\section*{Premises and conventions}

Five electrons occupy the three $t_{2g}$ orbitals of one ion in an octahedron that is distorted along a threefold axis $z$. The Hilbert space is restricted to these orbitals, and the ion is coupled neither to other ions nor to lattice motion. The Coulomb interaction is taken to have cubic symmetry, so it gives one common energy to the six states of the configuration and is dropped. These are the states of one hole with effective orbital angular momentum $l=1$ and spin $s=1/2$, in units of $\hbar$, written $|m,\uparrow\rangle$ and $|m,\downarrow\rangle$ with $m=0,\pm1$. In a field $\mathbf B$ the Hamiltonian is $H+\mu_B\mathbf B\cdot\mathbf M$, with
\begin{equation}\label{eq:H}
H=\lambda\,\mathbf l\cdot\mathbf s+D\,l_z^2,\qquad \mathbf M=2\mathbf s-k\,\mathbf l .
\end{equation}
Here $\lambda>0$ is the spin--orbit constant within the shell and $D$ is the trigonal field, of either sign. The spin $g$ factor is set to 2, and the orbital reduction factor $k$ is isotropic, with $0\le k\le1$. Positive $D$ favours the hole state $m=0$, which is the orbital $(d_{YZ}+d_{ZX}+d_{XY})/\sqrt3$ in the cubic axes $X,Y,Z$.

The $g$ factors are defined by the projection of $\mathbf M$ on the lowest doublet, $M_z\to g_\parallel\sigma_z/2$ and $M_{x,y}\to g_\perp\sigma_{x,y}/2$, where the $\sigma$ are Pauli matrices. The susceptibility $\chi_a$, with $a=\parallel$ or $\perp$, is the derivative of the thermal moment $-\mu_B\langle M_a\rangle$ of one ion with respect to the field along $a$, at zero field.

\section*{Results}

\subsection*{Scaling variables}

The problem contains the pure number $k$ and four energies, $\lambda$, $D$, $\mu_BB$ and $k_BT$. Division by $\lambda$ leaves three ratios,
\begin{equation}
u=D/\lambda,\qquad b=\mu_BB/\lambda,\qquad \tau=k_BT/\lambda .
\end{equation}
For a given field direction every level is therefore $\lambda$ times a function of $u$, $k$ and $b$. The $g$ factors are functions of $u$ and $k$, and $\lambda\chi_a/\mu_B^2$ is a function of $u$, $k$ and $\tau$. At fixed $D\ne0$, strong spin--orbit coupling is the limit $u\to0$ and weak coupling is the limit $|u|\to\infty$.

\subsection*{The doublet and its $g$ factors}

Define $r$ and an angle $0<t<\pi/2$ by
\begin{equation}\label{eq:t}
r(u)=\sqrt{(1-2u)^2+8},\qquad \cos2t=\frac{1-2u}{r},\qquad \sin2t=\frac{2\sqrt2}{r},
\end{equation}
so that $\tan2t=2\sqrt2\lambda/(\lambda-2D)$. The ground doublet is
\begin{equation}\label{eq:psi}
\psi_+=\sin t\,|0,\uparrow\rangle-\cos t\,|{+1},\downarrow\rangle,\qquad
\psi_-=\sin t\,|0,\downarrow\rangle-\cos t\,|{-1},\uparrow\rangle .
\end{equation}
With $\mathbf j=\mathbf l+\mathbf s$, a second doublet with $j_z=\pm1/2$ lies at $\Delta_1$ above it and a doublet with $j_z=\pm3/2$ at $\Delta_2$:
\begin{equation}\label{eq:gaps}
\Delta_1=\frac{\lambda r}{2},\qquad \Delta_2=\frac{\lambda}{4}(3+2u+r),\qquad
\delta\equiv\Delta_2-\Delta_1=\frac{\lambda}{4}(3+2u-r).
\end{equation}
Both gaps exceed $\lambda$ for every $D$. The signed $g$ factors are
\begin{equation}\label{eq:g}
\begin{aligned}
g_\parallel&=2\sin^2t-2(1+k)\cos^2t=-k-(2+k)\cos2t,\\
g_\perp&=2\sin^2t+\sqrt2\,k\sin2t=1-\cos2t+4k/r .
\end{aligned}
\end{equation}
Both $\delta$ and $g_\perp-|g_\parallel|$ have the sign of $D$.

\subsection*{Weak and strong distortion}

At $u=0$ the ground doublet is the $j_{\rm eff}=1/2$ level, with $|g_\parallel|=g_\perp=g_0=2(1+2k)/3$, and the $j_{\rm eff}=3/2$ quartet lies $3\lambda/2$ higher. For $|u|\ll1$,
\begin{equation}\label{eq:small}
\begin{aligned}
g_\parallel&=-g_0+\tfrac{16}{27}(2+k)u+\tfrac{16}{81}(2+k)u^2+O(u^3),\\
g_\perp&=g_0+\tfrac{8}{27}(2+k)u+\tfrac{16}{81}(1-k)u^2+O(u^3),\\
\delta/\lambda&=\tfrac23u-\tfrac{4}{27}u^2+O(u^3).
\end{aligned}
\end{equation}
The quartet thus splits by $2D/3$ in first order. The anisotropy $g_\perp-|g_\parallel|$ starts as $8(2+k)u/9$, while the mean $(|g_\parallel|+2g_\perp)/3$ first changes in second order, by $-16ku^2/81$.

For $u\gg1$ the doublet becomes a pure spin in the orbital $m=0$:
\begin{equation}\label{eq:plus}
\begin{aligned}
g_\parallel&=2-\frac{2+k}{u^2}+O(u^{-3}),&
g_\perp&=2+\frac{2k}{u}+\frac{1}{u^2}(k-1)+O(u^{-3}),\\
\frac{\Delta_1}{\lambda}&=u-\frac12+\frac1u+O(u^{-2}),&
\frac{\delta}{\lambda}&=1-\frac1{2u}+O(u^{-2}).
\end{aligned}
\end{equation}
For $-u\gg1$ it becomes the Ising pair $|{+1},\downarrow\rangle$, $|{-1},\uparrow\rangle$, whose transverse $g$ factor tends to zero:
\begin{equation}\label{eq:minus}
\begin{aligned}
g_\parallel&=-2(1+k)+\frac{2+k}{u^2}+O(u^{-3}),&
g_\perp&=\frac{2k}{|u|}+\frac{1-k}{u^2}+O(u^{-3}),\\
\frac{\Delta_1}{\lambda}&=|u|+\frac12+\frac1{|u|}+O(u^{-2}),&
\frac{\Delta_2}{\lambda}&=1+\frac1{2|u|}+O(u^{-2}).
\end{aligned}
\end{equation}

\subsection*{Crossovers in the distortion and the role of $k$}

The boundary between weak and strong distortion is $|D|=3\lambda/2$: the series in $u$ converge inside it and the series in $1/u$ outside it. For $D>0$ the replacement $(\lambda,D)\to(2D/3,\,3\lambda/2)$ exchanges the two sides and leaves both gaps unchanged.

At $u=1/2$ the hole has equal weight in $m=0$ and $|m|=1$, and $\Delta_1$ takes its minimum $\sqrt2\lambda$. For $k>0$ three further points are
\begin{equation}\label{eq:cross}
u_0=\frac12+\frac{k}{\sqrt{2(1+k)}},\qquad u_m=\frac12+\frac1k,\qquad u_s=\frac12+k-\frac1{2k}.
\end{equation}
At $u_0$ the factor $g_\parallel$ passes through zero. At $u_m$ the factor $g_\perp$ reaches its maximum $1+\sqrt{1+2k^2}$. Below $u_s$ the orbital part of $g_\perp$, which is the term proportional to $k$, exceeds the spin part.

Both $g$ factors are linear in $k$, so the corrections to the limits $k=0$ and $k=1$ are given in full by the slopes $\partial g_\parallel/\partial k=-2\cos^2t$ and $\partial g_\perp/\partial k=\sqrt2\sin2t$. On the Ising side the ratio $|g_\parallel|/g_\perp$ grows as $2u^2$ while $k|u|\ll1$ and as $(1+k)|u|/k$ when $k|u|\gg1$. For small $k$ the two laws meet at $u_s\simeq-1/(2k)$.

The factor $g_\parallel$ rises monotonically from the Ising value $-2(1+k)$ through zero at $u_0$ towards the spin value 2, while $g_\perp$ grows from zero, peaks at $u_m$ and approaches 2 from above. The curves show \eqref{eq:g} as a function of $u$ for an assumed $k=0.9$, which gives $u_0=0.962$ and $u_m=1.61$. On both sides $g_\perp$ nears its limit more slowly, since its leading correction is of order $1/|u|$ and that of $g_\parallel$ is of order $1/u^2$.

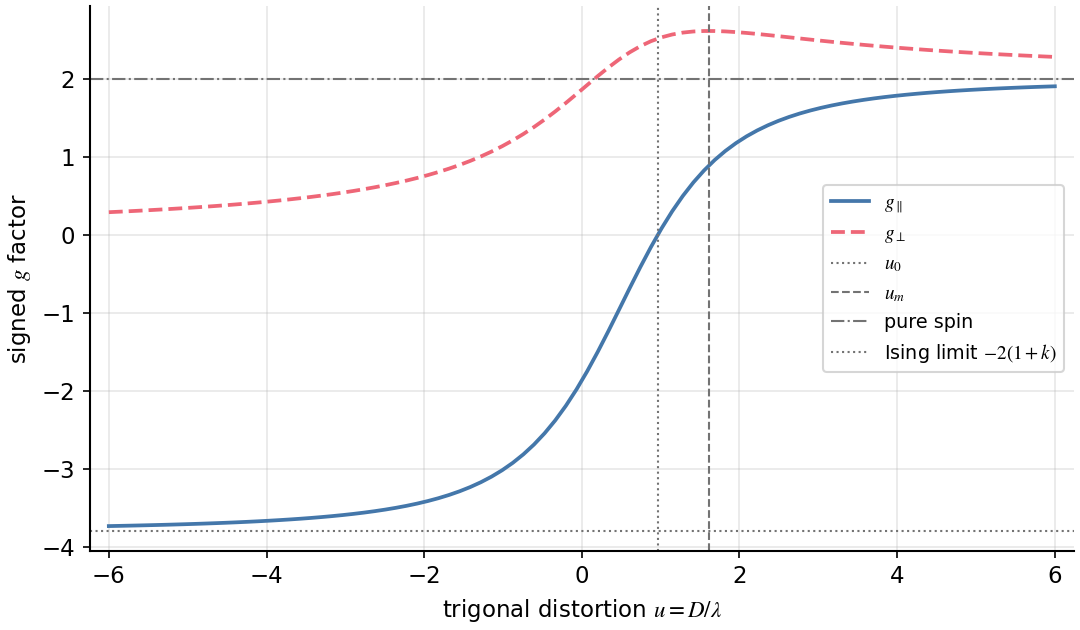

\subsection*{Weak and strong axial field}

For a field along $z$, the levels that evolve from $\psi_\pm$ are
\begin{equation}\label{eq:field}
E_\pm=\frac{\lambda}{4}\left[2u-1\mp2kb-r\bigl(u\mp(2+k)b\bigr)\right],
\end{equation}
where $r(\cdot)$ is the function in \eqref{eq:t}. The crossover field is $B_*=\Delta_1/[(2+k)\mu_B]$. For $B\ll B_*$ and $B\gg B_*$, respectively,
\begin{equation}\label{eq:blimits}
\begin{aligned}
(E_+-E_-)/\lambda&=g_\parallel b+\frac{16(2+k)^3\cos2t}{r^4}\,b^3+O(b^5),\\
E_+/\lambda&=-(1+k)b+u-\frac12-\frac{1}{2(2+k)b}+O(b^{-2}).
\end{aligned}
\end{equation}
At $u=u_0$ the splitting therefore starts in third order, as $-4k(1+k)^2\lambda b^3/(2+k)^2$. In a strong field the moment $-\partial E_+/\partial B$ saturates at $(1+k)\mu_B$.

\subsection*{Low and high temperature}

For $k_BT\ll\Delta_1,\Delta_2$, up to terms that carry the factors $e^{-\Delta_{1,2}/k_BT}$, the susceptibility is the sum of a Curie term and a Van Vleck term:
\begin{equation}\label{eq:low}
\frac{\lambda\chi_a}{\mu_B^2}=\frac{g_a^2}{4\tau}+v_a,\qquad
v_\parallel=\frac{8(2+k)^2}{r^3},\qquad
v_\perp=2\lambda\left(\frac{p^2}{\Delta_1}+\frac{q^2}{\Delta_2}\right),
\end{equation}
with $p=(\sin2t+\sqrt2\,k\cos2t)/2$ and $q=\cos t+k\sin t/\sqrt2$. The two terms are equal at $k_BT_a=\lambda g_a^2/(4v_a)$, which marks a crossover of $\chi_a$ provided that $k_BT_a\ll\Delta_1,\Delta_2$. Three limits of this scale are
\begin{equation}\label{eq:Ta}
\frac{k_BT_a}{\lambda}\bigg|_{u=0}=\frac{3(1+2k)^2}{8(2+k)^2},\qquad
\frac{k_BT_\parallel}{\lambda}\simeq\frac{8(u-u_0)^2}{r(u_0)^3},\qquad
\frac{k_BT_\perp}{\lambda}\simeq\frac{k^2}{2u^2},
\end{equation}
the second for $u\to u_0$ and the third for $u\to-\infty$ with $k>0$. For $k_BT\gg\lambda,|D|$,
\begin{equation}\label{eq:high}
\frac{\lambda\chi_a}{\mu_B^2}=\frac{1+2k^2/3}{\tau}+\frac{6k+w_ak^2u}{9\tau^2}+O(\tau^{-3}),\qquad w_\parallel=-2,\quad w_\perp=1 .
\end{equation}
The leading term is isotropic, and the difference $\chi_\perp-\chi_\parallel$ decays as $\mu_B^2k^2D/[3(k_BT)^2]$.

\section*{Proofs}

\subsection*{Hole Hamiltonian}

The operator $L_Z=-i(X\partial_Y-Y\partial_X)$ sends $YZ$ to $-iZX$ and $ZX$ to $iYZ$, and it takes $XY$ out of the shell. On the $p$ functions it sends $X$ to $iY$, $Y$ to $-iX$ and $Z$ to zero. Matching $(YZ,ZX,XY)$ with $(X,Y,Z)$ and permuting the axes cyclically shows that the projected orbital momentum is $\mathbf L=-\mathbf l$, which enters the moment as $-k\mathbf l$. One electron then has the Hamiltonian $-\lambda\,\mathbf l\cdot\mathbf s-Dl_z^2$, where the second term defines $D$.

Removing one electron from the full shell turns a one-body operator $O$ into $\operatorname{Tr}O-O^{T}$. If the hole is labelled by the time reverse of the missing state, $O^T$ becomes $O$ for a time-even operator and $-O$ for a time-odd one. The spin--orbit and trigonal terms thus change sign while the traceless, time-odd $\mathbf M$ keeps its form, which gives \eqref{eq:H} up to a constant.

\subsection*{Levels and $g$ factors}

The operator $H$ commutes with $j_z$. The states $|{+1},\uparrow\rangle$ and $|{-1},\downarrow\rangle$ are eigenstates with energy $E_2=\lambda/2+D$. In the basis $|0,\uparrow\rangle$, $|{+1},\downarrow\rangle$, and equally in the basis $|0,\downarrow\rangle$, $|{-1},\uparrow\rangle$,
\begin{equation}\label{eq:block}
\frac H\lambda=\begin{pmatrix}0&1/\sqrt2\\1/\sqrt2&u-1/2\end{pmatrix}
=\frac{2u-1}{4}+\frac r4\begin{pmatrix}\cos2t&\sin2t\\\sin2t&-\cos2t\end{pmatrix}.
\end{equation}
The last matrix has the eigenvalue $-1$ for the vector $(\sin t,-\cos t)$, which gives \eqref{eq:psi}, and $+1$ for $(\cos t,\sin t)$, which defines the excited states $\phi_\pm$. The energies are $E_{0,1}=\lambda(2u-1\mp r)/4$, and their differences are \eqref{eq:gaps}. From $r\ge2\sqrt2$ follows $\Delta_1\ge\sqrt2\lambda$, with equality at $u=1/2$, and from $r>1-2u$ follows $\Delta_2>\lambda$. Solving \eqref{eq:t} for $u$ gives
\begin{equation}\label{eq:ut}
u=\tfrac12-\sqrt2\cot2t=\tfrac12+(\tan t-\cot t)/\sqrt2 ,
\end{equation}
so $t$ rises monotonically with $u$, and $\tan t=1/\sqrt2$ at $u=0$.

The operator $M_z$ has the value $1$ on $|0,\uparrow\rangle$, the value $-(1+k)$ on $|{+1},\downarrow\rangle$, and the opposite values on their partners. Weighting these with $\sin^2t$ and $\cos^2t$ gives $g_\parallel/2$. The elements of $l_x$ between neighbouring $m$ are $1/\sqrt2$, so
\begin{equation}\label{eq:Mx}
M_x\psi_+=\Bigl(\sin t+\frac{k\cos t}{\sqrt2}\Bigr)|0,\downarrow\rangle-\frac{k\sin t}{\sqrt2}|{-1},\uparrow\rangle-q\,|{+1},\uparrow\rangle .
\end{equation}
The projection on $\psi_-$ is $g_\perp/2$ and that on $\phi_-$ is $p$. A rotation about $z$ gives the same factor for $M_y$, which completes \eqref{eq:g}. A change of basis in the doublet acts on the Pauli matrices as a proper rotation and preserves the determinant $g_\perp^2g_\parallel$, so the sign of this product is independent of the phases chosen in \eqref{eq:psi}.

The sum and the difference of the $g$ factors factorize:
\begin{equation}
\begin{aligned}
g_\perp+g_\parallel&=2\cos^2t\,(\sqrt2\tan t-1)(\sqrt2\tan t+1+k),\\
g_\perp-g_\parallel&=2\cos^2t\,(1+k+\sqrt2\,k\tan t).
\end{aligned}
\end{equation}
Hence $g_\perp^2-g_\parallel^2$ has the sign of $\sqrt2\tan t-1$, which is the sign of $D$, and $g_\perp$ is positive by \eqref{eq:g}.

\subsection*{Expansions and crossovers}

The binomial series of $r^2=9-4u+4u^2$ to the powers $\pm1/2$ gives, through second order,
\begin{equation}
r\simeq3-\tfrac23u+\tfrac{16}{27}u^2,\qquad
\frac1r\simeq\tfrac13+\tfrac2{27}u-\tfrac4{81}u^2,\qquad
\cos2t\simeq\tfrac13-\tfrac{16}{27}u-\tfrac{16}{81}u^2 .
\end{equation}
Insertion in \eqref{eq:gaps} and \eqref{eq:g} yields \eqref{eq:small}. For large $|u|$ the same series, together with $\cos^22t=1-8/r^2$, gives
\begin{equation}\label{eq:rlarge}
r=2|u|\Bigl[1-\frac1{2u}+\frac1{u^2}+O(u^{-3})\Bigr],\qquad
\cos2t=-\operatorname{sgn}u\,\Bigl[1-\frac1{u^2}+O(u^{-3})\Bigr].
\end{equation}
The two signs of $u$ yield \eqref{eq:plus} and \eqref{eq:minus}. The singularities of $r$ and $1/r$ in the complex plane are the branch points $u=1/2\pm i\sqrt2$. Their modulus $3/2$ bounds the convergence of both kinds of series.

Because $(3+2u)^2-r^2=16u$, the gaps obey
\begin{equation}
\Delta_2+\delta=\tfrac32\lambda+D,\qquad \Delta_2\,\delta=\lambda D .
\end{equation}
The product shows that $\delta$ has the sign of $D$. Both right-hand sides are unchanged when $3\lambda/2$ and $D$ are exchanged, and they fix $\Delta_2$ and $\delta$ as the larger and smaller root of one quadratic. This proves the invariance of the gaps under $u\to9/(4u)$ with $\lambda\to2D/3$.

By \eqref{eq:g}, $g_\parallel$ vanishes at $\tan^2t=1+k$. The combination $\sqrt2\,k\sin2t-\cos2t$ has its maximum $\sqrt{1+2k^2}$ at $\cot2t=-1/(\sqrt2\,k)$. The ratio of the orbital to the spin part of $g_\perp$ is $\sqrt2\,k\cot t$, which falls through unity at $\tan t=\sqrt2\,k$. Inserting these three angles in \eqref{eq:ut} gives \eqref{eq:cross}. The two laws for $|g_\parallel|/g_\perp$ follow from keeping one or the other term of $g_\perp$ in \eqref{eq:minus}.

\subsection*{Field dependence}

An axial field adds $\pm b$ and $\mp(1+k)b$ to the diagonal of \eqref{eq:block}. It thereby shifts the mean of the diagonal by $\mp kb/2$ and replaces $u$ by $u\mp(2+k)b$ in the difference, which proves \eqref{eq:field}. The derivatives of $r$ are
\begin{equation}\label{eq:dr}
r'=-2\cos2t,\qquad r''=32/r^3,\qquad r'''=192\cos2t/r^4 ,
\end{equation}
and the odd terms of the Taylor series give the first line of \eqref{eq:blimits}. The branch points lie at the distance $r/2$ from a real $u$, so the series of $E_\pm$ converge for $(2+k)|b|<r/2$, that is, below $B_*$. At $u_0$ one has $\cos2t=-k/(2+k)$ and $r^2=2(2+k)^2/(1+k)$, which gives the stated cubic splitting. For large $b$ the argument of $r$ in $E_+$ is large and negative, and \eqref{eq:rlarge} gives the second line.

\subsection*{Temperature dependence}

The second-order Zeeman operator is even under time reversal, so it shifts both members of the Kramers doublet equally. The shift is $-\lambda v_ab^2/2$, with
\begin{equation}
v_a=2\lambda\sum_n\frac{|\langle n|M_a|\psi_+\rangle|^2}{E_n-E_0},
\end{equation}
where $n$ runs over the four excited states. For $M_z$ the single nonzero element is $\langle\phi_+|M_z|\psi_+\rangle=(2+k)\sin t\cos t=\sqrt2(2+k)/r$. For $M_x$ the elements are $p$ and $-q$, by \eqref{eq:Mx}. The doublet contributes $2\cosh(g_ab/2\tau)\exp(v_ab^2/2\tau)$ to the partition function $\mathcal Z$, with energies counted from $E_0$ and kept to order $b^2$. Then $\chi_a=k_BT\,\partial_B^2\ln\mathcal Z$ gives \eqref{eq:low}.

At $u=0$ both $v_a$ equal $8(2+k)^2/27$. Near $u_0$, \eqref{eq:dr} gives $g_\parallel\simeq16(2+k)(u-u_0)/r^3$. For $u\to-\infty$ one has $q\to1$, $\Delta_2\to\lambda$ and $\Delta_1\to\infty$, so $v_\perp\to2$. These three facts give \eqref{eq:Ta}.

At high temperature let $\langle\cdot\rangle_0$ be the trace divided by 6. The cumulant expansion of $\ln\mathcal Z$ through third order in $1/T$ gives
\begin{equation}
\frac{\chi_a}{\mu_B^2}\simeq\frac{\langle M_a^2\rangle_0}{k_BT}-\frac{\langle(H-\langle H\rangle_0)M_a^2\rangle_0}{(k_BT)^2}.
\end{equation}
Here $M_a^2=1-4k\,l_as_a+k^2l_a^2$, so $\langle M_a^2\rangle_0=1+2k^2/3$ and $\langle\mathbf l\cdot\mathbf s\,M_a^2\rangle_0=-2k/3$. With $\langle l_z^2\rangle_0=\langle l_z^4\rangle_0=2/3$ and $\langle l_z^2l_x^2\rangle_0=1/3$, the trigonal term contributes $-w_ak^2D/9$ to the second numerator, which proves \eqref{eq:high}.

\section*{Numbers for a model iridate site}

A site of the trigonal Na$_2$IrO$_3$ kind is modelled as an Ir$^{4+}$ ion, $5d^5$, in a distorted oxygen octahedron. The values $\lambda=0.40$ eV, $D=0.10$ eV and $k=0.9$ are assumed, and all numbers below belong to this model.

The distortion is $u=0.250$, and the weight of $m=0$ is $\sin^2t=0.413$, against $1/3$ in cubic symmetry. The gaps are $\Delta_1=574$ meV and $\Delta_2=637$ meV. The quartet splitting is 62.8 meV, for which \eqref{eq:small} gives 66.7 meV in first order and 63.0 meV in second order. The $g$ factors are $g_\parallel=-1.405$ and $g_\perp=2.079$, against the first-order values $-1.437$ and $2.081$.

The crossovers lie at $3\lambda/2=600$ meV, $\lambda u_s=338$ meV, $\lambda u_0=385$ meV and $\lambda u_m=644$ meV, all above the assumed $D$. The exchanged pair $\lambda=66.7$ meV, $D=600$ meV has the same gaps but $g_\parallel=1.96$ and $g_\perp=2.20$, so the two gaps and $k$ do not determine the $g$ factors. Varying $D$ at the assumed $\lambda$ and $k$ gives the following values.

\begin{center}
\begin{tabular}{rrrrr}
$u$ & $g_\parallel$ & $g_\perp$ & $\Delta_1/\lambda$ & $\Delta_2/\lambda$\\
\hline
$-4$ & $-3.67$ & 0.428 & 4.72 & 1.11\\
$-1/4$ & $-2.26$ & 1.66 & 1.60 & 1.43\\
$0$ & $-1.87$ & 1.87 & 1.50 & 1.50\\
$1$ & $0.0667$ & 2.53 & 1.50 & 2\\
$4$ & $1.79$ & 2.40 & 3.77 & 4.64
\end{tabular}
\end{center}

At the assumed $D$ the crossover field $B_*$ is 3420 T. An axial field of 10 T splits the doublet by 0.813 meV, and the cubic term of \eqref{eq:blimits} is a fraction 1.5 × 10⁻⁶ of the linear term in magnitude.

At 300 K the factor $e^{-\Delta_1/k_BT}$ is 2.2 × 10⁻¹⁰, and \eqref{eq:low} gives $\lambda\chi_\parallel/\mu_B^2=10.5$ and $\lambda\chi_\perp/\mu_B^2=19.0$. The Van Vleck parts are $v_\parallel=2.84$ and $v_\perp=2.24$. They lower the ratio $\chi_\perp/\chi_\parallel$ from its zero-temperature limit $g_\perp^2/g_\parallel^2=2.19$ to 1.81. The axial Curie and Van Vleck terms become equal at $T_\parallel=807$ K, where $e^{-\Delta_1/k_BT}$ is 2.6 × 10⁻⁴.